# Diffusion of N₂ among fixed silica spheres: response to changed conditions

## Result

**Model.** A silica aerogel is represented by immovable spheres of radius $a$ at independent random positions, with number density $N$. An N₂ molecule is a smooth sphere of radius $r$, so its centre meets a silica sphere at the contact distance $R=a+r$, and the total cross section is $\sigma=\pi R^2$. Collisions conserve the molecule's speed $v$. Collisions between molecules are left out, and $NR^3\ll1$, so that successive collisions are treated as independent.

Let $\chi$ be the deflection angle and $P_l$ the Legendre polynomial. In a spatially uniform gas the $l$-th angular component of the velocity distribution decays as $e^{-\nu_l t}$, with

$$\nu_l(v)=Nv\int\left[1-P_l(\cos\chi)\right]d\sigma .$$

In a steady density gradient between reservoirs at the same temperature $T$, the flux is $J=-D\,dn/dz$, with

$$D=\left\langle\frac{v^2}{3\nu_1(v)}\right\rangle ,$$

where the brackets denote the Maxwell average at $T$. For specular reflection from the spheres,

$$\nu_l=Nv\sigma\quad(l\ge1),\qquad D=\frac{\bar v}{3N\sigma},\qquad \bar v=\sqrt{\frac{8k_BT}{\pi m}} .$$

This $D$ exceeds the first Chapman–Enskog approximation by the factor $32/(9\pi)=$ 1.13.

## Question

The reference state has $T=$ 300 K, molecular mass $m=$ 28 amu, and the assumed parameters $a=$ 5 nm, $r=$ 0.2 nm and nominal solid fraction $\phi=\tfrac43\pi a^3N=$ 0.02. How does $D$ respond when one condition is changed and the others are kept?

1. The temperature is raised to 450 K.
2. ¹⁴N₂ is replaced by ¹⁵N₂, of mass 30 amu, with the same $r$.
3. The solid fraction is doubled at fixed $a$.
4. The sphere radius is doubled at fixed $\phi$.
5. The spheres become rough: they reflect diffusely by the cosine law, still without changing the speed.
6. The gas density is doubled everywhere.

## Prediction by reasoning

For specular spheres $D=\lambda\bar v/3$, where the mean free path $\lambda=1/(N\sigma)$ depends on geometry alone.

1. **Up.** Heating leaves the paths unchanged and makes the molecules traverse them faster: $D\propto T^{1/2}$.
2. **Down.** The heavier molecule is slower on the same paths: $D\propto m^{-1/2}$.
3. **Down, to one half.** Twice as many spheres halve $\lambda$.
4. **Up, to more than double.** The number of spheres falls by a factor 8. The cross section of each grows by less than a factor 4, because $r$ does not grow with $a$.
5. **Down.** A molecule strikes the side of the sphere that faces it and leaves, on average, along the outward normal there. It is therefore sent backwards on average, whereas specular scattering has $\langle\cos\chi\rangle=0$. Directed motion is lost faster.
6. **No change.** The kinetic equation is linear in the distribution. Flux and gradient both double, and their ratio stays.

## Proof of the result

**Relaxation rates.** The distribution $f$ obeys

$$\frac{\partial f}{\partial t}+\mathbf v\cdot\nabla f=Nv\int\left[f(\mathbf v')-f(\mathbf v)\right]d\sigma,\qquad |\mathbf v'|=|\mathbf v|,$$

where $\chi$ is the angle between $\mathbf v$ and $\mathbf v'$. Let $\theta$ and $\theta'$ be the angles of $\mathbf v$ and $\mathbf v'$ to a fixed axis. By the addition theorem, the average of $P_l(\cos\theta')$ over the azimuth of $\mathbf v'$ about $\mathbf v$ is $P_l(\cos\chi)P_l(\cos\theta)$. The right-hand side thus multiplies $P_l(\cos\theta)$ by $-\nu_l$. Rotational symmetry gives the same rate for every spherical harmonic of order $l$.

**Specular spheres.** The impact parameter is $b=R\cos(\chi/2)$, hence

$$\frac{d\sigma}{d\Omega}=\frac{b}{\sin\chi}\left|\frac{db}{d\chi}\right|=\frac{R^2}{4}.$$

Scattering is isotropic, the average of $P_l(\cos\chi)$ vanishes for $l\ge1$, and $\nu_l=Nv\sigma$.

**Diffusion.** Let $F(v)$ be the normalised Maxwell distribution and $n(z)$ a linear density profile. Insert $f=nF+f_1$, with $f_1$ proportional to $\cos\theta$ and independent of $z$. The steady equation becomes

$$v_zF\frac{dn}{dz}=-\nu_1f_1\quad\Rightarrow\quad f_1=-\frac{v_zF}{\nu_1}\frac{dn}{dz}.$$

The flux is $J=\int v_zf_1\,d^3v$. Averaging $v_z^2$ over directions gives $v^2/3$, and the stated $D$ follows. With $\nu_1=Nv\sigma$ it becomes $\langle v\rangle/(3N\sigma)$.

**First Chapman–Enskog approximation.** Here $f_1=-c\,v_zF\,dn/dz$ with a constant $c$, fixed by the $v_z$ moment of the steady equation: $c=\langle v^2\rangle/\langle\nu_1v^2\rangle$. Therefore

$$D_1=\frac{\langle v^2\rangle^2}{3\langle\nu_1v^2\rangle}=\frac{\langle v^2\rangle^2}{3N\sigma\langle v^3\rangle},\qquad \frac{D}{D_1}=\frac{\langle v\rangle\langle v^3\rangle}{\langle v^2\rangle^2}.$$

With $\langle v^2\rangle=3k_BT/m$ and $\langle v^3\rangle=4\bar v\,k_BT/m$, the ratio is $4\bar v^2m/(9k_BT)=32/(9\pi)$.

## Calculation of the responses

**Reference state.** Inserting $N=3\phi/(4\pi a^3)$ gives

$$\lambda=\frac{4a^3}{3\phi(a+r)^2},\qquad D=\frac{\lambda\bar v}{3}.$$

The model values are $\lambda=$ 308 nm, $\bar v=$ 476 m/s and $D=$ 0.489 cm²/s.

**Doubled radius.** The formula for $\lambda$ gives

$$\frac{D(2a)}{D(a)}=8\left(\frac{a+r}{2a+r}\right)^2=2\left(\frac{2a+2r}{2a+r}\right)^2>2 .$$

Doubling the sphere radius from $a$ to $2a$ multiplies $D$ by the factor plotted here against the initial radius $a$, with $r=$ 0.2 nm and $\phi=$ 0.02 held fixed. The factor is largest for small spheres and falls towards 2, the value for a point molecule, as $a$ grows.

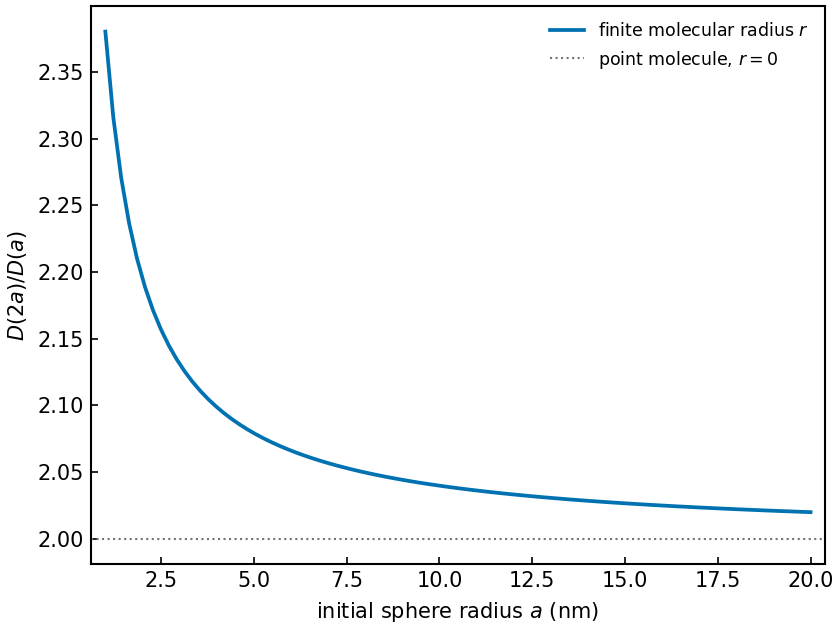

**Rough spheres.** Let $p$ be the cosine between the reversed incoming velocity and the outward normal at the point of impact. Since $b^2=R^2(1-p^2)$ and the impacts fill the disc $\pi R^2$ uniformly, $p$ has the density $2p$ on $0\le p\le1$. The cosine law gives the outgoing cosine $q$ to the normal the same density, $2q$, with uniform azimuth. The addition theorem then yields

$$\langle P_l(\cos\chi)\rangle=(-1)^l\left[\int_0^1 2p\,P_l(p)\,dp\right]^2 .$$

For $l=1$ the integral is $2/3$, so $\langle\cos\chi\rangle=-4/9$ and

$$\nu_1=\frac{13}{9}Nv\sigma,\qquad \frac{D_{\rm rough}}{D}=\frac{9}{13}.$$

For $l=2$ the integral is $1/4$, so $\nu_2=\frac{15}{16}Nv\sigma$. Roughness thus speeds up the loss of directed motion and slows the loss of alignment, the $l=2$ component. Diffusion responds to the first of these alone, because $D$ contains $\nu_1$ and no other rate.

| Change | Factor on $D$ | Value of the factor | New $D$ (cm²/s) |
|---|---|---|---|
| 1. Temperature raised | $(T_2/T)^{1/2}$ | 1.22 | 0.599 |
| 2. ¹⁵N₂ for ¹⁴N₂ | $(m/m_2)^{1/2}$ | 0.966 | 0.473 |
| 3. Solid fraction doubled | $1/2$ | 0.500 | 0.245 |
| 4. Sphere radius doubled | $8(a+r)^2/(2a+r)^2$ | 2.08 | 1.02 |
| 5. Rough spheres | $9/13$ | 0.692 | 0.339 |
| 6. Gas density doubled | $1$ | 1 | 0.489 |

Here $T_2$ and $m_2$ are the changed temperature and mass. All six signs agree with the predictions. The factors for changes 1, 2, 3, 5 and 6 do not contain the assumed $a$, $r$ and $\phi$; the factor for change 4 depends on $r/a$.